# Splitting ratios that a Haar-random unitary demands from a triangular mesh

A lossless mesh of Mach–Zehnder interferometers (MZIs) multiplies a vector of $N$ optical input amplitudes by a unitary matrix $U$. The problems below derive the joint distribution of the splitting ratios when $U$ is Haar-random, then apply it to a 64×64 silicon mesh. Haar-random means that the probability law of $U$ is unchanged when $U$ is multiplied from the left or from the right by any fixed unitary matrix.

**Conventions.** Waveguides are numbered from 1 at the top. Matrices act on column vectors of amplitudes, so the rightmost factor of a product is the one the light meets first. The bar fraction $s$ of an MZI is the share of power that leaves in the waveguide where it entered; $1-s$ crosses to the neighbour.

## Problem 1: One interferometer

An MZI consists of a phase shifter $\phi$ on the upper input, a 50:50 coupler, a phase shifter $\theta$ on the upper inner arm, and a second 50:50 coupler. Each coupler has the matrix

$$B=\frac{1}{\sqrt2}\begin{pmatrix}1&i\\ i&1\end{pmatrix}.$$

Find the bar fraction.

**Solution.** Multiplying the four elements in order gives

$$T=B\begin{pmatrix}e^{i\theta}&0\\0&1\end{pmatrix}B\begin{pmatrix}e^{i\phi}&0\\0&1\end{pmatrix}
= i e^{i\theta/2}\begin{pmatrix}e^{i\phi}\sin\frac{\theta}{2}&\cos\frac{\theta}{2}\\ e^{i\phi}\cos\frac{\theta}{2}&-\sin\frac{\theta}{2}\end{pmatrix}.$$

The squared moduli of the diagonal entries are equal, so for light in either input

$$s=\sin^2\frac{\theta}{2}.$$

The cross state $s=0$ lies at $\theta=0$ and the bar state $s=1$ at $\theta=\pi$. With $\theta$ restricted to $[0,\pi]$, each $s$ corresponds to one $\theta$.

## Problem 2: A chain of interferometers sets one column

Take $n\ge2$ waveguides. Light meets an MZI on pair (1,2), then one on pair (2,3), and so on down to pair $(n-1,n)$. A last phase shifter $\chi$ sits on output $n$. Show that this chain can turn unit power in input 1 into any unit vector $u$ without zero components, and find the required bar fractions.

**Solution.** At stage $j$ the share $s_j$ of the arriving power stays in waveguide $j$ and leaves the chain. The rest moves on to waveguide $j+1$. With $p_j=|u_j|^2$,

$$p_j=s_j\prod_{i<j}(1-s_i)\quad(j<n),\qquad p_n=\prod_{i=1}^{n-1}(1-s_i).$$

The product behind $s_j$ is the power not yet delivered, hence

$$s_j=\frac{p_j}{1-p_1-\dots-p_{j-1}}.$$

All these values lie between 0 and 1. For the phases, Problem 1 shows that stage $i$ adds $\phi_i+\theta_i/2+\pi/2$ to the light from its upper input, at both outputs. Output $j<n$ therefore carries the sum of these terms over $i\le j$. Choosing $\phi_1,\phi_2,\dots,\phi_{n-1}$ in turn sets the phases of outputs 1 to $n-1$, and $\chi$ sets the phase of output $n$. Call the resulting chain matrix $C(u)$; its first column is $u$.

## Problem 3: Powers in a column of a Haar-random matrix

Let $u$ be the first column of a Haar-random $n\times n$ unitary matrix, with $n\ge2$. Find the joint density of $p_1,\dots,p_{n-1}$.

**Solution.** Left invariance of the Haar law means that $u$ and $Wu$ have the same law for every fixed unitary $W$. The unit sphere has one probability law with this property, the uniform one. A vector $z$ of independent complex Gaussian components with density $\pi^{-n}e^{-|z|^2}$ is also invariant under $W$, so $z/|z|$ has the law of $u$.

The variables $E_j=|z_j|^2$ are independent with density $e^{-E_j}$. Write $E_j=rp_j$ for $j<n$ and $E_n=r(1-p_1-\dots-p_{n-1})$, where $r$ is the sum of all $E_j$. The Jacobian of this change of variables has modulus $r^{n-1}$, so the joint density of $r$ and the powers is $r^{n-1}e^{-r}$. Integrating over $r$ from 0 to $\infty$ gives

$$f(p_1,\dots,p_{n-1})=(n-1)!$$

on the region $p_j\ge0$, $p_1+\dots+p_{n-1}\le1$. The density is flat over all divisions of the power among the $n$ outputs. A zero component has probability zero, so Problem 2 applies with probability one.

## Problem 4: From powers to bar fractions

Find the joint density of $s_1,\dots,s_{n-1}$ in the chain that produces this column.

**Solution.** In Problem 2, $p_j$ depends on $s_1,\dots,s_j$ and on no later bar fraction. The Jacobian matrix is therefore triangular, and its determinant is the product of its diagonal entries:

$$\prod_{j=1}^{n-1}\frac{\partial p_j}{\partial s_j}
=\prod_{j=1}^{n-1}\prod_{i<j}(1-s_i)
=\prod_{i=1}^{n-1}(1-s_i)^{n-1-i}.$$

The last step counts how often $1-s_i$ occurs: once for each $j$ from $i+1$ to $n-1$. Multiply by the flat density and distribute $(n-1)!=\prod_i(n-i)$ over the factors:

$$g(s_1,\dots,s_{n-1})=\prod_{i=1}^{n-1}(n-i)(1-s_i)^{n-i-1}.$$

The density factorises, so the bar fractions are independent. With $k=n-i$, the number of outputs still to be served after stage $i$, each factor is

$$f_k(s)=k(1-s)^{k-1},\qquad P(s>x)=(1-x)^k,\qquad \langle s\rangle=\frac{1}{k+1}.$$

The mean bar fraction falls as $k$ grows, because an early stage must pass on the power for all later outputs. The last stage has $k=1$ and a uniform bar fraction.

## Problem 5: The whole triangle

Extend the result to all MZIs of an $N\times N$ mesh and count how many have each $k$.

**Solution.** Let $U$ be Haar-random with first column $u$. The matrix $C(u)^\dagger U$ is unitary and its first column is $(1,0,\dots,0)^T$, so its first row is $(1,0,\dots,0)$ as well. Thus

$$U=C(u)\begin{pmatrix}1&0\\0&V\end{pmatrix}$$

with a unitary $V$ of size $N-1$.

Now multiply $U$ from the right by $\begin{pmatrix}1&0\\0&W\end{pmatrix}$ with a fixed unitary $W$. The law of $U$ is unchanged, the column $u$ is unchanged, and $V$ becomes $VW$. Hence, at given $u$, the matrices $V$ and $VW$ have the same law. This makes $V$ Haar-random at every given $u$, and therefore independent of $u$.

The same step applies to $V$ on waveguides 2 to $N$, and so on until a single phase on waveguide $N$ is left. The chains form a triangle, and the bar fractions of different chains are independent.

Chain $m$ starts at waveguide $m$ and spans $n=N-m+1$ waveguides. Its MZI on pair $(j,j+1)$ is stage $i=j-m+1$, so

$$k=n-i=N-j.$$

The value of $k$ depends on the pair alone. Chains $m=1,\dots,j$ each have one MZI on this pair, which makes $j=N-k$ devices.

**Result.** For a Haar-random $U$, all $N(N-1)/2$ bar fractions are independent. The $N-k$ interferometers on pair $(N-k,N-k+1)$ have density $k(1-s)^{k-1}$, for $k=1,\dots,N-1$.

**Check for $N=3$.** The entry $U_{22}$ combines two light paths that involve all three MZIs. Let $x$ be the bar fraction on pair (1,2), with $k=2$. Let $y$ and $v$ be those on pair (2,3) in the first and second chain, both with $k=1$. The path powers are

$$a=xyv,\qquad b=(1-y)(1-v).$$

Their relative phase is uniform and independent of $x$, $y$ and $v$, because $V$ is Haar-random and independent of $u$. Averaging over this phase gives

$$\langle|U_{22}|^4\rangle=\langle a^2+b^2+4ab\rangle=\frac1{54}+\frac19+\frac1{27}=\frac16.$$

Row and column exchanges preserve the Haar law, so $|U_{22}|^2$ must have the same law as $|U_{11}|^2$. The density $2(1-p)$ of the latter gives $\int_0^1 2p^2(1-p)\,dp=1/6$, in agreement.

## Problem 6: Statistics over all devices

Pick one MZI of the mesh at random. Find the probability $F(x)$ that its bar fraction exceeds $x$, and the mean bar fraction. What happens to $F$ as $N$ grows?

**Solution.** Weight each $k$ by its number of devices. With $q=1-x$ and $0<x<1$,

$$F(x)=\frac{2}{N(N-1)}\sum_{k=1}^{N-1}(N-k)q^k
=\frac{2\left[(N-1)q-Nq^2+q^{N+1}\right]}{N(N-1)(1-q)^2}.$$

For the mean, use $(N-k)/(k+1)=(N+1)/(k+1)-1$ and the harmonic number $H_N=\sum_{m=1}^N 1/m$:

$$\bar s=\frac{2}{N(N-1)}\sum_{k=1}^{N-1}\frac{N-k}{k+1}
=\frac{2\left[(N+1)(H_N-1)-(N-1)\right]}{N(N-1)}.$$

Replacing $N-k$ by its largest value $N-1$ and extending the geometric series to infinity gives the bound

$$F(x)\le\frac{2(1-x)}{Nx}.$$

For any fixed $x$ this tends to zero as $N\to\infty$. In a large mesh most devices therefore sit near the cross state, although the $N-1$ devices on the bottom pair keep a uniform bar fraction.

The probability that a bar fraction exceeds $x$ is plotted against $x$, both for a device picked from the whole mesh, with $N=4$, 16 and 64, and for a device on the bottom pair. The curves for the whole mesh drop towards zero as $N$ grows, while the straight line $1-x$ of the bottom pair is the same for every $N$.

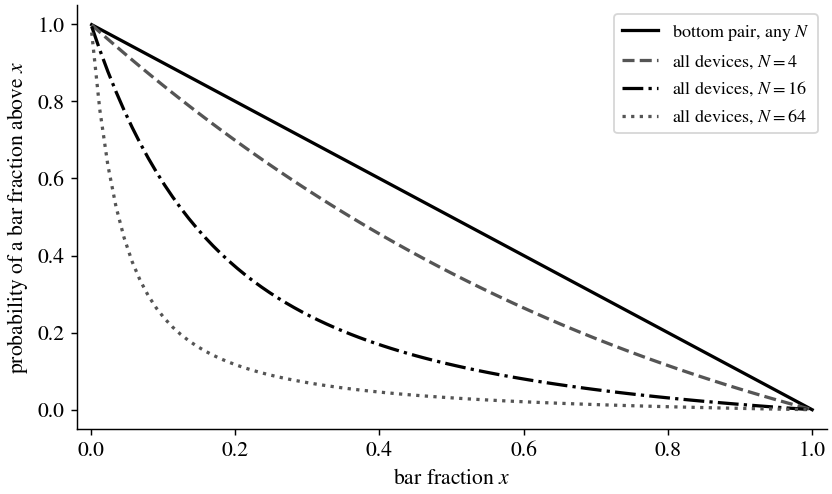

## Problem 7: A 64×64 silicon mesh for optical matrix products

A triangular silicon mesh with 64 waveguides is programmed with Haar-random target matrices. Find

- (a) the share of devices with a bar fraction below 0.1;
- (b) the mean heater power for the inner phases $\theta$;
- (c) the effect of couplers that deviate from 50:50.

For (b), the model assumes 50:50 couplers, a heater power $P_\pi$ of 20 mW per phase shift of $\pi$, phase proportional to power, $\theta=0$ at zero power, and no thermal crosstalk. For (c), it assumes that every coupler sends the same power share $\kappa$ of 0.51 across.

**Solution (a).** The mesh has 2016 MZIs. By Problem 6, 75.9 % of them have a bar fraction below 0.1 on average, and the mean bar fraction is 0.0895. The split by position in the mesh is as follows.

| Waveguide pair | Devices | $k$ | Mean bar fraction | Mean $\theta/\pi$ |
|---|---|---|---|---|
| top, $j=1$ | 1 | 63 | 0.0156 | 0.0709 |
| middle, $j=N/2$ | 32 | 32 | 0.0303 | 0.0993 |
| bottom, $j=N-1$ | 63 | 1 | 1/2 | 1/2 |

**Solution (b).** From $s=\sin^2(\theta/2)$ and $P(s>x)=(1-x)^k$, the probability that the inner phase exceeds $\theta$ is $\cos^{2k}(\theta/2)$. The mean of a non-negative variable is the integral of this probability:

$$\langle\theta\rangle_k=\int_0^\pi\cos^{2k}\frac{\theta}{2}\,d\theta=\frac{\pi}{4^k}\binom{2k}{k}.$$

This formula gives the last column of the table. The mean total power is

$$\langle P\rangle=P_\pi\sum_{k=1}^{N-1}(N-k)\frac{1}{4^k}\binom{2k}{k}.$$

The model mesh needs 6.47 W on average for its inner phases. Setting every device to the bar state would take 40.3 W. The outer phases $\phi$ and $\chi$ are not included in either figure.

**Solution (c).** With two equal couplers of cross share $\kappa$, the bar amplitude for light in the upper input has modulus $|(1-\kappa)e^{i\theta}-\kappa|$. Squaring it gives

$$s(\theta)=(1-2\kappa)^2+4\kappa(1-\kappa)\sin^2\frac{\theta}{2}.$$

The bar state remains reachable, since $s(\pi)=1$. The cross state does not, because $s$ cannot fall below

$$s_{\min}=(1-2\kappa)^2,$$

which is 4.00 × 10⁻⁴ here. The mean number of devices whose target lies below this floor is

$$n_{\text{low}}=\frac{N(N-1)}{2}\left[1-F(s_{\min})\right],$$

which comes to 17.4.

Independence gives the probability that every target splitting ratio can be set. It is the product of $(1-s_{\min})^k$ over all devices. Since $\sum_{k=1}^{N-1}k(N-k)=N(N^2-1)/6$,

$$P_{\text{all}}=(1-s_{\min})^{N(N^2-1)/6}.$$

For the assumed couplers this probability is 2.57 × 10⁻⁸. Requiring $P_{\text{all}}\ge1/2$ turns the formula into a coupler tolerance:

$$\left|\kappa-\tfrac12\right|\le\tfrac12\sqrt{1-2^{-6/[N(N^2-1)]}}.$$

The right-hand side is 0.00199 for this mesh, and the assumed deviation of 0.0100 exceeds it. The concentration of targets near the cross state thus keeps the mean heater power of the model mesh below half of the all-bar value, and it also sets how closely the couplers must approach 50:50.